# Worst-cell telegraph shift in a 1 Mbit embedded array

## Problem

An embedded flash array holds 1 Mbit at one bit per cell, with 1 Mbit taken as $2^{20}$, so that it has $M$ = 1048576 cells. In some cells a single oxide trap captures and releases an electron, and the threshold voltage switches between two levels. The amplitude $A$ is the magnitude of the difference between these levels.

The model rests on four premises:

- A cell has one active trap with probability $f$ and none otherwise. The value $f$ = 0.1 is assumed.
- In a cell with an active trap, $A$ is exponentially distributed with mean $L$ = 10 mV. In a cell without one, $A=0$.
- The cells are statistically independent.
- Between program-verify and the last read, each active trap visits both of its states. The largest excursion of a cell from its verified threshold is then $A$.

The read window reserves a telegraph margin of $V_b$ = 150 mV on each side of the verified threshold. An array passes if no cell has $A>V_b$.

Find:

1. the typical (most probable) largest shift in the array;
2. the mean of the largest shift and its standard deviation from array to array;
3. the probability that an array passes with the margin $V_b$;
4. the margin needed for a pass probability $q$ = 0.99;
5. the cost of a tenfold larger array;
6. the change in the typical largest shift when $L$ or $f$ is larger by a factor $r$ = 1.1.

## Solution

### Step 1: from one cell to the whole array

Let $v\ge 0$ be a voltage level. A cell exceeds it if the cell has an active trap and that trap's amplitude is above $v$:

$$
p(v)=f\int_v^\infty \frac{e^{-a/L}}{L}\,da=f\,e^{-v/L}.
$$

The exponent is a voltage divided by a voltage, so $p$ is a pure number. Let $X$ be the largest amplitude in the array. It stays at or below $v$ if all $M$ independent cells do:

$$
F(v)=P(X\le v)=\left(1-f\,e^{-v/L}\right)^M .
$$

This law follows from the premises without approximation.

### Step 2: the typical largest shift

The most probable value of $X$ lies where the density $F'(v)$ is greatest. Since $dp/dv=-p/L$,

$$
F'(v)=\frac{M}{L}\,p\,(1-p)^{M-1},
$$

which has the unit of an inverse voltage, as a density in $v$ must. Differentiation with respect to $p$ gives

$$
\frac{d}{dp}\left[p(1-p)^{M-1}\right]=(1-p)^{M-2}(1-Mp).
$$

The derivative is positive for $p<1/M$ and negative for $1/M<p<1$. The maximum is therefore at $p=1/M$, or $f e^{-v/L}=1/M$. For $fM>1$ this gives

$$
V_{\text{typ}}=L\ln(fM).
$$

At this level the expected number of cells above it, $Mp$, equals one.

The expected number of active cells is $fM$ = 1.05 × 10⁵, and so

$V_{\text{typ}}$ = 10 mV × ln(1.05 × 10⁵) = 115.6 mV.

### Step 3: the Gumbel form

Define the pure number

$$
t(v)=Mp(v)=fM\,e^{-v/L},
$$

the expected number of cells above $v$. Then $F=(1-t/M)^M$, with $0\le t\le fM\le M$. Two inequalities show how close this is to $e^{-t}$.

First, $1-t/M\le e^{-t/M}$, so $F\le e^{-t}$.

Second, $e^{t/M}\ge 1+t/M$, so

$$
e^{t}F=\left[e^{t/M}\left(1-\frac tM\right)\right]^M\ge\left(1-\frac{t^2}{M^2}\right)^M\ge 1-\frac{t^2}{M},
$$

where the last step is Bernoulli's inequality. Together they give

$$
0\le e^{-t}-F\le \frac{t^2e^{-t}}{M}\le\frac{4}{e^2M},
$$

because $t^2e^{-t}$ has its maximum at $t=2$. For this array the bound is 5.16 × 10⁻⁷, for every level $v\ge0$. The pass probability can therefore be written as

$$
F(v)\simeq \exp\left(-fM\,e^{-v/L}\right)=\exp\left[-e^{-(v-V_{\text{typ}})/L}\right].
$$

This is a Gumbel distribution with location $V_{\text{typ}}$ and scale $L$.

At $v=V_{\text{typ}}$ it gives $F=1/e$. A margin equal to the typical largest shift would thus let a fraction 0.632 of arrays fail. The margin has to cover the scatter as well.

### Step 4: mean and scatter

Let $T=fM\,e^{-X/L}$. In the Gumbel law, $X\le v$ is the same event as $T\ge t(v)$ and has probability $e^{-t}$. Hence $T$ is exponentially distributed with mean 1, and

$$
X=V_{\text{typ}}-L\ln T .
$$

The moments of $T$ are

$$
\langle T^s\rangle=\int_0^\infty t^s e^{-t}\,dt=\Gamma(1+s).
$$

Since $T^s=e^{s\ln T}$, the first and second derivatives of $\ln\Gamma(1+s)$ at $s=0$ are the mean and the variance of $\ln T$. They are $-\gamma$ and $\pi^2/6$, where $\gamma$ = 0.5772 is Euler's constant. Therefore

$$
\langle X\rangle=L\left[\ln(fM)+\gamma\right],\qquad \sigma_X=\frac{\pi L}{\sqrt6}.
$$

With the data,

$\langle X\rangle$ = 115.6 mV + 0.5772 × 10 mV = 121.4 mV,

$\sigma_X$ = π × 10 mV / √6 = 12.8 mV.

The standard deviation does not contain $M$. A larger array moves the distribution of its worst cell upward without making it narrower.

The law of Step 1 offers a check that does not use the Gumbel form. For a non-negative variable,

$$
\langle X\rangle=\int_0^\infty(1-F)\,dv,\qquad \langle X^2\rangle=2\int_0^\infty v\,(1-F)\,dv .
$$

Numerical integration with $F=(1-fe^{-v/L})^M$ gives a mean of 121.38 mV and a standard deviation of 12.83 mV. The Gumbel formulas give 121.38 mV and 12.83 mV.

### Step 5: pass probability with the reserved margin

The expected number of cells above the margin is

$$
\lambda=fM\,e^{-V_b/L}.
$$

The ratio in the exponent is 150 mV / 10 mV = 15, so that

$\lambda$ = 1.05 × 10⁵ × exp(−15) = 0.0321.

The pass probability is

$P_{\text{pass}}=e^{-\lambda}$ = 0.968.

The margin $V_b$ is larger than the mean largest shift, yet a fraction 0.0316 of arrays has at least one cell outside it.

### Step 6: margin for a required pass probability

Set the Gumbel law equal to $q$ and take the logarithm twice:

$$
-\ln q=fM\,e^{-V_q/L}
\quad\Longrightarrow\quad
V_q=L\left[\ln(fM)-\ln(-\ln q)\right].
$$

The first term is the typical largest shift. The second is the allowance for array-to-array scatter. For $q$ = 0.99 the allowance is

$-L\ln(-\ln q)$ = 46.0 mV,

and the total is

$V_q$ = 161.6 mV.

The reserved margin falls short of this by 11.6 mV.

The same equation can be solved for the array size that the reserved margin supports at this pass probability:

$$
M_q=\frac{-\ln q}{f}\,e^{V_b/L}.
$$

It gives $M_q$ = 3.29 × 10⁵ cells, which is a fraction 0.313 of the present array.

### Step 7: the cost of a larger array

Replace $M$ by $kM$ at fixed $f$ and $L$. Both $V_{\text{typ}}$ and $V_q$ increase by

$$
\Delta V=L\ln(fkM)-L\ln(fM)=L\ln k .
$$

For $k=10$ this is

$\Delta V$ = 10 mV × ln 10 = 23.0 mV.

If the margin stays at $V_b$ instead, the pass probability falls. The larger array passes if all $k$ of its blocks of $M$ cells pass, so its pass probability is $P_{\text{pass}}^{\,k}$.

| Cells | Typical largest shift (mV) | Margin for pass probability 0.99 (mV) | Pass probability at 150 mV |
|---|---:|---:|---:|
| $M$ | 116 | 162 | 0.968 |
| $10M$ | 139 | 185 | 0.726 |
| $10^2M$ | 162 | 208 | 0.0405 |

From one row to the next, both voltages grow by $L\ln10$, while the pass probability is raised to the tenth power.

Each tenfold increase in array size shifts the curve of pass probability against margin to the right by the same amount, $L\ln10$, without changing its shape. The curves show the Gumbel form of $F(v)$ for the three array sizes in the table, with $L$ = 10 mV and $f$ = 0.1 held fixed. At the reserved margin $V_b$, the curve for $M$ cells is already close to one, whereas the curve for $10^2M$ cells has barely begun to rise.

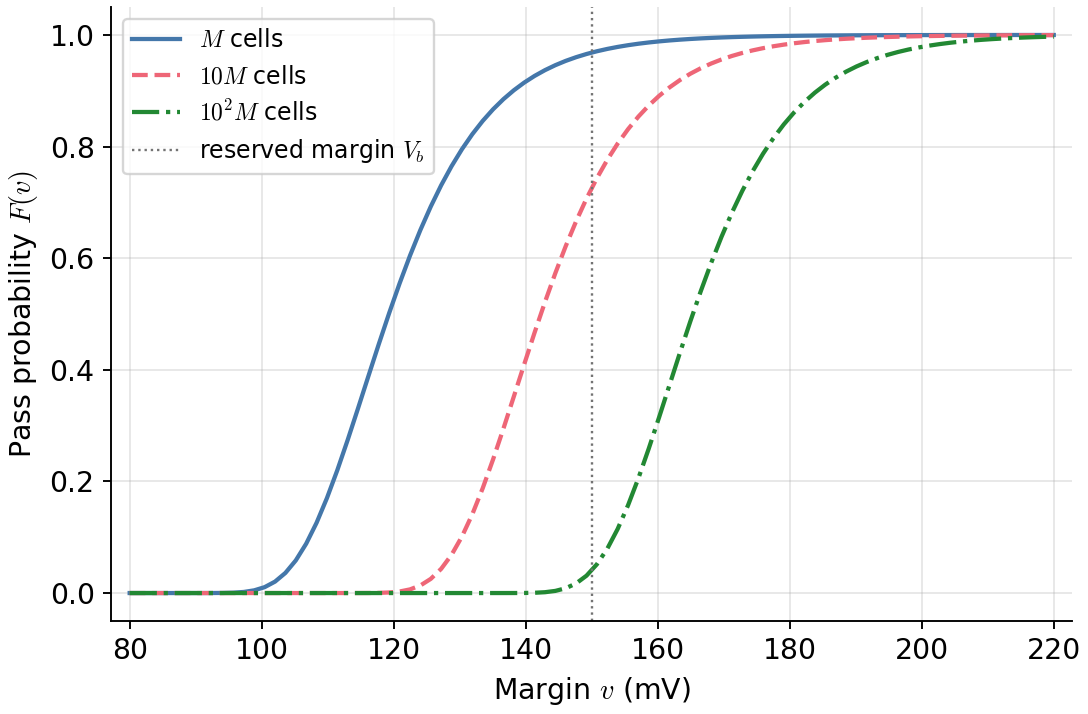

### Step 8: sensitivity to the two model parameters

If $L$ becomes $rL$ at fixed $f$ and $M$, the typical largest shift increases by

$$
\Delta V_L=(r-1)\,L\ln(fM).
$$

If $f$ becomes $rf$ at fixed $L$ and $M$, it increases by

$$
\Delta V_f=L\ln r .
$$

For $r$ = 1.1 the two changes are

$\Delta V_L$ = 11.6 mV and $\Delta V_f$ = 0.953 mV.

For this factor, the typical largest shift thus rises 12.1 times as much through $L$ as through $f$. The mean amplitude multiplies the whole logarithm, whereas the fraction of active cells enters inside it.

## Results

For $M$ = 1048576 cells, $L$ = 10 mV and the assumed $f$ = 0.1:

1. Typical largest shift: $L\ln(fM)$ = 115.6 mV.
2. Mean largest shift: 121.4 mV, with a standard deviation $\pi L/\sqrt6$ = 12.8 mV between arrays.
3. Pass probability with 150 mV of margin: 0.968.
4. Margin for a pass probability of 0.99: 161.6 mV.
5. Cost of a tenfold larger array: $L\ln10$ = 23.0 mV.
6. Increase in the typical largest shift for a factor 1.1: 11.6 mV if it applies to $L$, 0.953 mV if it applies to $f$.